# The electron that slows down sideways

An electron is gliding through a crystal of indium gallium arsenide when a steady electric force begins to push it, exactly at right angles to its motion. Nothing pushes it back, and in this simplified calculation it hits nothing. Follow it for 69 femtoseconds along the upper curve. This is a map of velocity, not of position: the force points right, and height is the electron's original, sideways motion.

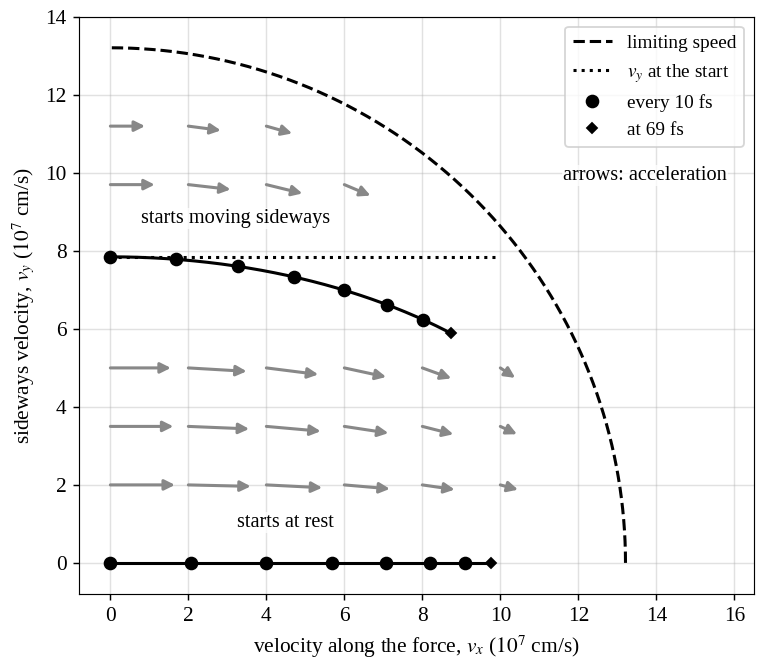

## A loss without a brake

The curve leaves the dotted line and sinks. The electron is losing sideways velocity, although no force acts in that direction. Yet its distance from the map's origin, its total speed, keeps growing.

What the force leaves untouched is the sideways part of the *crystal momentum*, the quantity that an outside force changes inside a crystal. To get velocity, divide crystal momentum by an effective mass, and here that mass rises with the electron's energy. The push adds energy, the mass grows, and the same sideways momentum yields less sideways velocity.

So the curve can serve as a scale. Divide its starting height by the height of its diamond: the effective mass has grown by about a third.

## The price of a moving start

Now compare the two diamonds. The lower electron started at rest and felt the same force for the same time, so both gained equal forward momentum. Which one ends farther to the right? The other carries extra energy from its sideways motion, hence a larger effective mass, and gets less forward velocity for the same push.

The dashed arc marks a speed that neither can reach in this model. Its mathematics is that of special relativity, where a fast particle pushed from the side also loses some of its original velocity. But the crystal's limit, read where the arc meets an axis, is less than half a percent of the speed of light.